**Unequal sinks in radiation-enhanced diffusion: interstitial excess in germanium under silicon implantation**

**1. Balances and premises**

Germanium receives silicon ions at elevated temperature and low flux. Symbols:

- C_I, C_V: excess concentrations of self-interstitials and vacancies over their equilibrium values C_I*, C_V*.
- G: pairs generated per volume and time.
- k_r: recombination constant. D_I, D_V: diffusivities.
- S_I, S_V: sink strengths, in 1/length². A sink population removes D S C defects per volume and time.

Premises: steady state; no gradients over the implanted layer; interstitials and vacancies generated in equal numbers, the implanted atom itself not counted; sinks hold the equilibrium concentrations; the recombination terms k_r(C_I* C_V + C_V* C_I) dropped. Then

G = k_r C_I C_V + D_I S_I C_I
G = k_r C_I C_V + D_V S_V C_V

The interstitial supersaturation is 1 + C_I/C_I*. At fixed C_I*, a relative change of C_I is the same relative change of the excess part C_I/C_I*.

**2. Where equal sink strengths enter**

Subtract the balances:

D_I S_I C_I = D_V S_V C_V

With S_I = S_V = S the strengths cancel, so D_I C_I = D_V C_V. Insert C_V into the first balance:

k_r (D_I/D_V) C_I² + D_I S C_I = G

The positive root is

C_I = [D_V S/(2k_r)] (w − 1), w = √(1 + u), u = 4k_r G/(D_I D_V S²)

Limits:

- u → 0: C_I → G/(D_I S), proportional to G.
- u → ∞: C_I → √(D_V G/(k_r D_I)), proportional to √G.

The equality thus enters through the ratio C_V/C_I.

**3. Dropping the equality**

Convention: S_V = S stays fixed and S_I = (1 + β)S. The number β is the sink bias. Now

C_V = (1 + β)(D_I/D_V) C_I

and the first balance becomes

(1 + β)[k_r (D_I/D_V) C_I² + D_I S C_I] = G

The bracket is the left side of the unbiased equation. For C_I, a bias therefore acts as a generation rate changed to G/(1 + β):

C_I(β) = [D_V S/(2k_r)] {√[1 + u/(1 + β)] − 1}

This holds for any β > −1 under the premises of section 1.

**4. First correction**

To first order in β, G changes by the fraction −β. The response of C_I is set by the local exponent n = d ln C_I/d ln G of the unbiased result.

Let σ be the fraction of pairs lost to sinks at β = 0:

σ = D_I S C_I/G = 2/(w + 1)

In the unbiased equation the quadratic term carries the share 1 − σ of G and the linear term the share σ. Logarithmic differentiation gives

2n(1 − σ) + nσ = 1, so n = 1/(2 − σ) = ½(1 + 1/w)

Hence

**δC_I/C_I = −(β/2)(1 + 1/w) + O(β²)**

- Sink-limited, w → 1: the correction is −β.
- Recombination-limited, w → ∞: the correction is −β/2.

The exponent that falls from 1 to ½ as the regime changes is also the factor that multiplies the bias.

**5. Vacancies and self-diffusion**

From C_V = (1 + β)(D_I/D_V) C_I, add β to the relative change of C_I:

δC_V/C_V = +(β/2)(1 − 1/w) + O(β²)

For β > 0 interstitials become fewer and vacancies more numerous.

With both correlation factors set to one, the excess defects contribute to germanium self-diffusion in proportion to

P = D_I C_I + D_V C_V

At β = 0 both terms are equal, so the relative change of P is the mean of the two changes:

δP/P = −β/(2w) + O(β²)

The first-order change of P vanishes for w → ∞, while that of C_I tends to −β/2.

Dependence on the convention: if the product S_I S_V = S² is held fixed instead, then S_V = S/√(1 + β) and u does not change. C_I then follows S_V, and its first correction is −β/2 for every w. A quoted correction needs the statement of which strength was fixed.

**6. Size in the implanted layer**

The numbers below belong to a model of the layer. The elevated temperature enters through the diffusivities.

Generation:

- Ion flux φ = 10¹¹ cm⁻² s⁻¹ (given).
- Assumed: 200 separated pairs per ion, spread evenly over a depth of 200 nm.
- G = φ × pairs per ion/depth = 1.00 × 10¹⁸ cm⁻³ s⁻¹.

Motion and recombination:

- Assumed: D_I = 10⁻⁹ cm²/s and D_V = 10⁻¹⁰ cm²/s.
- Recombination is taken as diffusion-limited with an assumed capture radius r_c = 0.5 nm.
- k_r = 4πr_c(D_I + D_V) = 6.91 × 10⁻¹⁶ cm³/s.

Sinks:

- Dilute, perfectly absorbing spheres with assumed density N = 10¹⁶ cm⁻³.
- Assumed capture radii: r_I = 5.5 nm for interstitials, r_V = 5 nm for vacancies.
- Steady diffusion to a sphere gives S_I = 4πr_I N and S_V = 4πr_V N, so β = r_I/r_V − 1 = 0.10.
- S = S_V = 6.28 × 10¹⁰ cm⁻².

Results:

- u = 7.00, w = 2.83, and σ = 0.522.
- Equal strengths: C_I = 8.31 × 10¹⁵ cm⁻³.
- Unequal strengths, full formula: C_I = 7.79 × 10¹⁵ cm⁻³.
- First correction to C_I: −6.77 %. Full change: −6.28 %.
- First correction to P: −1.77 %. Full change: −1.59 %.

Since u is proportional to φ, the same layer at other fluxes gives:

φ = 1.00 × 10⁹ cm⁻² s⁻¹: u = 0.0700; first correction to C_I −9.83 %, full change −8.95 %.

φ = 10¹¹ cm⁻² s⁻¹: u = 7.00; first correction to C_I −6.77 %, full change −6.28 %.

φ = 1.00 × 10¹³ cm⁻² s⁻¹: u = 700; first correction to C_I −5.19 %, full change −4.83 %.

In all three cases the first-order term overstates the drop of C_I, by less than β². Lowering the flux moves the layer towards the sink-limited regime and brings the correction closer to −β.

The relative change of C_I due to the bias is plotted against the ion flux for β = 0.10, with S_V, the diffusivities and the other parameters of the layer held fixed. The first correction passes from −β at low flux to −β/2 at high flux, and the full change follows it with a slightly smaller magnitude throughout.

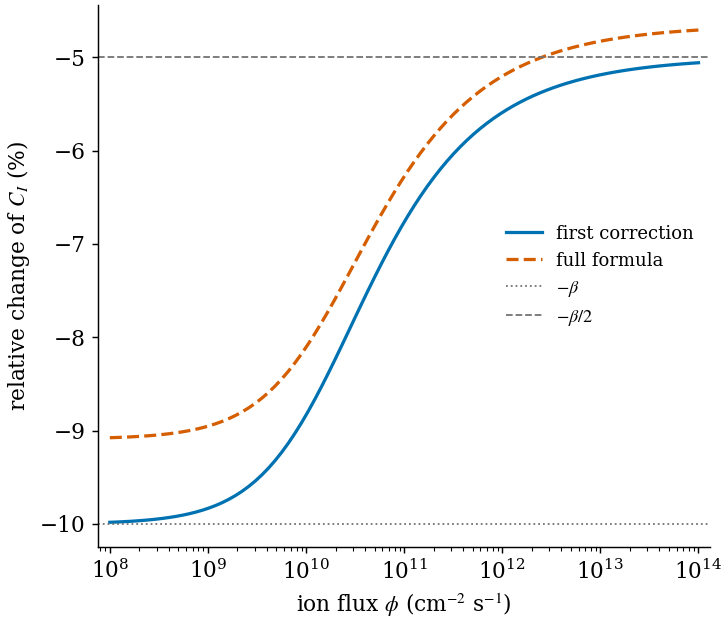

**7. What the bias does not change**

The relation D_I S_I C_I = D_V S_V C_V holds for every β. The sink population therefore absorbs interstitials and vacancies at equal rates. In this steady state the bias changes the two concentrations, but it produces no net gain of atoms at the sinks.